# Friction against momentum recovery in an oxygen feed bar

Dear colleague,

Your feed bar can have equal pressure at its two ends, and the flow that achieves this does not depend on the bore. For uniform withdrawal the condition is

$$\frac{L}{D}=\frac{k_r\,Re_0}{16},\qquad Re_0=\frac{\rho v_0D}{\mu}.$$

Here $L$ is the perforated length, $D$ the bore, $v_0$ the mean inlet velocity, $\rho$ the density and $\mu$ the viscosity. The coefficient $k_r>0$ is defined by a total momentum recovery $k_r\rho v_0^2$. I count $\Delta p=p(L)-p(0)$ as positive when the closed end has the higher pressure.

## The balance

The premises are steady laminar flow in a horizontal tube, constant $\rho$ and $\mu$, closely spaced holes treated as a continuous outlet, and the Poiseuille friction law at the local mean velocity $v(x)$. Let the momentum flux be $\beta\rho v^2$ per unit area, and let the gas that leaves carry axial velocity $\gamma v$, with $\beta$ and $\gamma$ constant. The axial momentum balance is then

$$\frac{dp}{dx}=-k_r\rho\frac{d(v^2)}{dx}-\frac{32\mu v}{D^2},\qquad k_r=\beta-\frac{\gamma}{2}.$$

A parabolic profile has $\beta=4/3$. I assume $k_r=$ 1, which corresponds to $\gamma=2/3$ for that profile.

Uniform withdrawal means $v=v_0(1-s)$ with $s=x/L$. Integration gives

$$p(s)-p(0)=\left(k_r\rho v_0^2-\frac{16\mu v_0L}{D^2}\right)\left[1-(1-s)^2\right].$$

Both terms have the same shape in $s$. When they cancel at the ends, they therefore cancel everywhere along the bar.

## Dimensional analysis

The six dimensional quantities $\Delta p,\rho,\mu,v_0,L,D$ contain three independent dimensions. This leaves $\Delta p/(\rho v_0^2)$, $Re_0$ and $L/D$, besides $k_r$. The momentum balance combines them into one ratio of friction to recovery:

$$\frac{\Delta p}{k_r\rho v_0^2}=1-\Lambda,\qquad \Lambda=\frac{16L}{k_rRe_0D}.$$

A flow controller fixes the mass flow $\dot m=\pi\rho v_0D^2/4$, so I rewrite the result as

$$\Lambda=\frac{4\pi\mu L}{k_r\dot m},\qquad \Delta p=\mathcal R-\mathcal F,$$

$$\mathcal R=\frac{16k_r\dot m^2}{\pi^2\rho D^4},\qquad \mathcal F=\frac{64\mu L\dot m}{\pi\rho D^4}.$$

Bore and density have dropped out of $\Lambda$.

## Small and large regimes

In each row the other quantities in $\mathcal R$ and $\mathcal F$ are held fixed. The bracket contains the leading correction, which here completes the expression.

| Varied | Small | Large | Crossover |
|---|---|---|---|
| $\dot m$ | $-\mathcal F(1-\dot m/\dot m_b)$ | $\mathcal R(1-\dot m_b/\dot m)$ | $\dot m_b=4\pi\mu L/k_r$ |
| $L$ | $\mathcal R(1-L/L_b)$ | $-\mathcal F(1-L_b/L)$ | $L_b=k_r\dot m/(4\pi\mu)$ |
| $\mu$ | $\mathcal R(1-\mu/\mu_b)$ | $-\mathcal F(1-\mu_b/\mu)$ | $\mu_b=k_r\dot m/(4\pi L)$ |
| $k_r$ | $-\mathcal F(1-k_r/k_b)$ | $\mathcal R(1-k_b/k_r)$ | $k_b=4\pi\mu L/\dot m$ |
| $D$ | $\Delta p\propto D^{-4}$ | $\Delta p\propto D^{-4}$ | none |
| $\rho$ | $\Delta p\propto \rho^{-1}$ | $\Delta p\propto \rho^{-1}$ | none |

Three consequences follow.

- A wider bore reduces the imbalance but cannot reverse its sign at fixed $\dot m$. At fixed $v_0$, by contrast, the sign changes at $D_b=\sqrt{16\mu L/(k_r\rho v_0)}$.
- If you lengthen the bar at constant delivery per unit length, $\dot m\propto L$ and $\Lambda$ stays the same.
- Since $\Delta p\propto\dot m(\dot m-\dot m_b)$, the closed-end pressure deficit is largest at $\dot m=\dot m_b/2$, where $\Delta p=-\tfrac14k_r\rho v_b^2$. Here $v_b$ is the inlet velocity at balance.

## What the holes do with the imbalance

So far the withdrawal was prescribed. Now let $N$ equal, evenly spaced holes of diameter $d$ discharge into a chamber at uniform pressure $p_c$. Each has the volume flow $C_d(\pi d^2/4)\sqrt{2(p-p_c)/\rho}$ with constant $C_d$. Define $u=v/v_0$, the local withdrawal relative to its mean $w=-du/ds$, and

$$\sigma=\frac{C_dNd^2}{D^2},\qquad \kappa=2k_r\sigma^2.$$

The hole law gives $w^2=2\sigma^2(p-p_c)/(\rho v_0^2)$. Its derivative, combined with the momentum balance, is

$$w\frac{dw}{ds}=\kappa u(w-\Lambda),\qquad u(0)=1,\quad u(1)=0.$$

**Balance, $\Lambda=1$.** The solution is $w=1$ for any $\kappa$. Equal holes then maintain the uniform withdrawal that was assumed at the start.

**Small $\kappa$ at fixed $\Lambda$.** Putting $w=1$ and $u=1-s$ on the right-hand side and keeping the mean of $w$ at 1 gives

$$w=1+\kappa(1-\Lambda)\left(s-\frac{s^2}{2}-\frac13\right)+O(\kappa^2).$$

The fractional end-to-end difference is therefore

$$\delta=w(1)-w(0)=\frac{\kappa}{2}(1-\Lambda)+O(\kappa^2).$$

At fixed $\dot m$ and fixed holes, this leading term varies as $D^{-4}$ and does not contain $\rho$.

**No friction, $\Lambda=0$.** The equation becomes $u''=-\kappa u$, so

$$u=\frac{\sin[\sqrt\kappa(1-s)]}{\sin\sqrt\kappa},\qquad \frac{w(1)}{w(0)}=\frac1{\cos\sqrt\kappa}=1+\frac\kappa2+\dots$$

As $\kappa$ rises to $\pi^2/4$, withdrawal at the inlet falls to zero.

**Friction alone, $\Lambda\to\infty$ with $B=\kappa\Lambda$ fixed.** Now $w\,dw/ds=-Bu$. With $ds=-du/w$ this integrates to

$$w^3=w(1)^3+\frac{3B}{2}u^2.$$

For small $B$, $w(0)-w(1)\approx B/2$. At $B=18$ the solution is $u=(1-s)^3$, and withdrawal at the closed end reaches zero. For $B>18$ the gas is used up at $s_*=(18/B)^{1/3}$, with $u=(1-s/s_*)^3$ before that point and no flow beyond it.

## Numbers for the feed bar

Take oxygen of molecular mass 32 amu as an ideal gas at 300 K and 101.325 kPa. The bar has $L=$ 0.5 m, $D=$ 10 mm and 50 holes of 1 mm. I assume $\mu=$ 2 × 10⁻⁵ Pa s and $C_d=$ 0.7, so the results belong to this model bar. Standard litres refer to 273.15 K and 101.325 kPa.

The balance lies at $\dot m_b=$ 0.126 g/s, or 5.28 standard litres per minute, with $Re_0=$ 800. The largest closed-end deficit below this flow is 0.492 Pa, at 2.64 standard litres per minute.

The holes give $\sigma=$ 0.350 and $\kappa=$ 0.245. The last column is the leading term of $\delta$.

| Flow (standard L/min) | $Re_0$ | $\Lambda$ | $\Delta p$ (Pa) | $\delta$ |
|---|---|---|---|---|
| 2 | 303 | 2.64 | −0.463 | −0.201 |
| 5 | 757 | 1.06 | −0.0993 | −0.00689 |
| 10 | 1510 | 0.528 | 3.33 | 0.0578 |

The lowest flow starves the closed end, and the highest flow favours it. At the highest flow the pressure drop across a hole with mean withdrawal is 28.8 Pa, below $p_c/1000$, which is consistent with constant density.

Would a different bore move the balance to another flow? The plot shows $\Delta p$ against flow for bores of 8, 10 and 12 mm, with oxygen at 300 K and 101.325 kPa, $L=$ 0.5 m, $\mu=$ 2 × 10⁻⁵ Pa s and $k_r=$ 1 held fixed. All three curves cross zero at 5.28 standard litres per minute, and the narrower bore only enlarges the deficit below that flow and the excess above it.

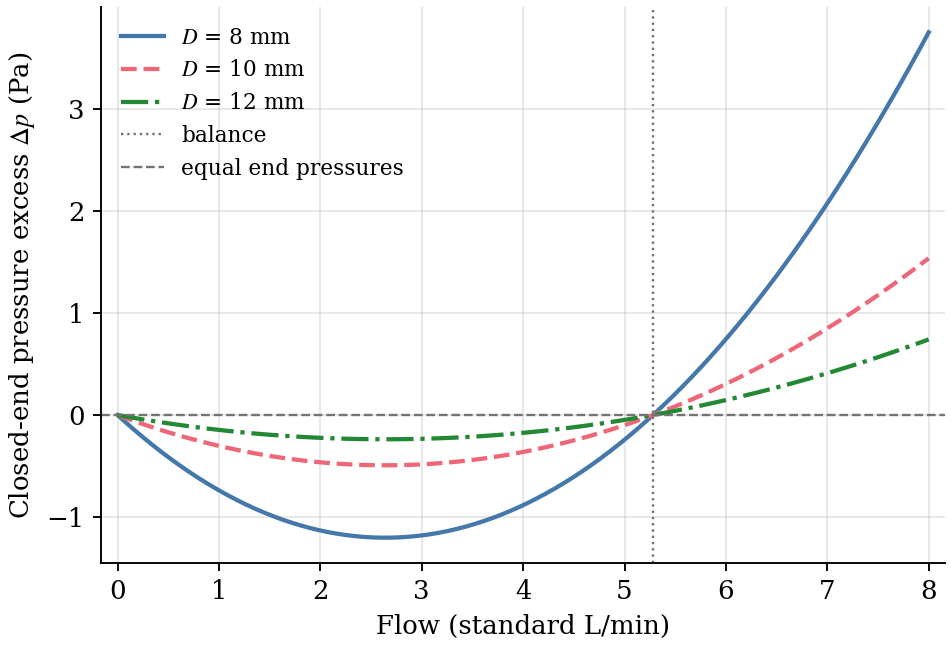

For a tolerance $|\delta|\le\tau$ with $2\tau<\kappa$, the leading term allows

$$\frac{\dot m_b}{1+2\tau/\kappa}\le\dot m\le\frac{\dot m_b}{1-2\tau/\kappa}.$$

With $\tau=$ 0.02, your window runs from 4.54 to 6.31 standard litres per minute. Its upper side is wider than its lower side because $\Lambda$ varies as $1/\dot m$.